# Choosing a cutoff for the nuclear polarization potential

An atomic electron polarizes its nucleus, which lowers S levels. Atomic codes can include this through the static potential $-e^2\alpha_E/2r^4$ (Gaussian units, $\alpha_E$ the nuclear polarizability), but its S-state average diverges unless the potential is switched off below a radius $r_c$. We set $r_c$ by matching the shift from relativistic two-photon exchange, which allows for the nucleus's finite excitation energy $E$.

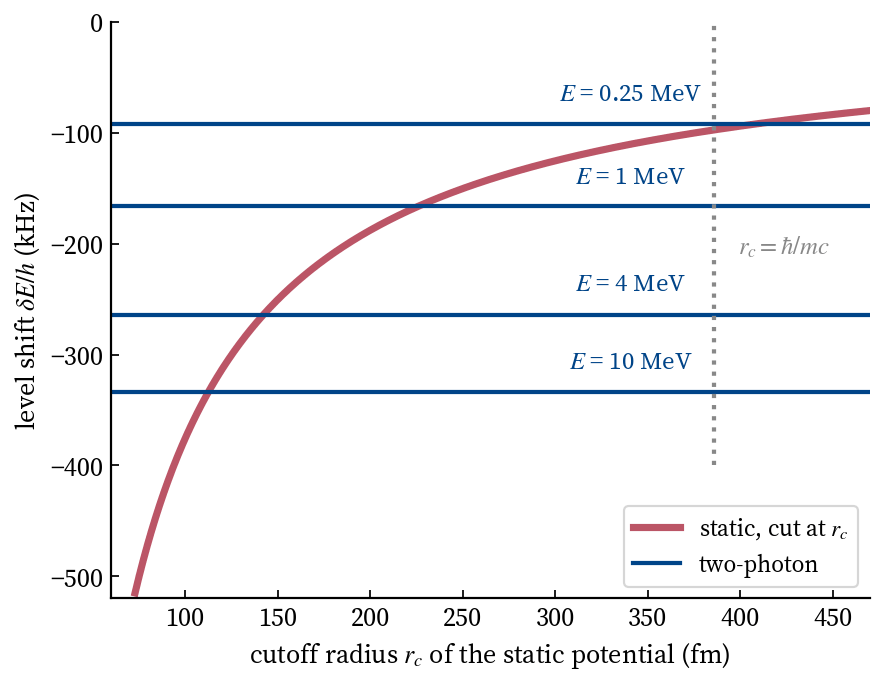

**Figure 1.** Calculated 1S shift of a hydrogen-like ion with $Z=2$ and an infinitely heavy model nucleus, with $\alpha_E=1\ \mathrm{fm^3}$ and a single dipole level at $E$. Red curve: static potential cut at $r_c$. Blue lines: two-photon exchange. Dotted line: reduced Compton length of the electron.

## Reading off the cutoff

For a nucleus excited at 4 MeV, the required $r_c$ lies directly below the point where the red curve meets that blue line. Cutting at the dotted line instead would give little more than a third of the two-photon shift.

Energies between the lines can be served too. In this range the two-photon shift grows nearly linearly with $\ln E$, and 2 MeV lies midway between 1 and 4 MeV on a logarithmic scale. Its shift is therefore about halfway between those two lines, near $-215$ kHz, a depth the red curve reaches at $r_c\approx175$ fm.

The choice carries over to other S states and polarizabilities in light ions. There the atom is far larger than the distances that set the shift, so both shifts are proportional to $\alpha_E|\psi(0)|^2$, where $|\psi(0)|^2$ is the electron density at the nucleus. Changing either factor rescales the curve and the lines together and leaves each crossing at the same $r_c$. Among light ions, only a different $E$ calls for a new cutoff.

Because the static shift varies as $1/r_c$, a 5% error in the cutoff costs about 5% in the shift. Binding and nuclear-size effects omitted here already amount to several percent at 4 MeV, so reading $r_c$ to the nearest 10 fm is sufficient there.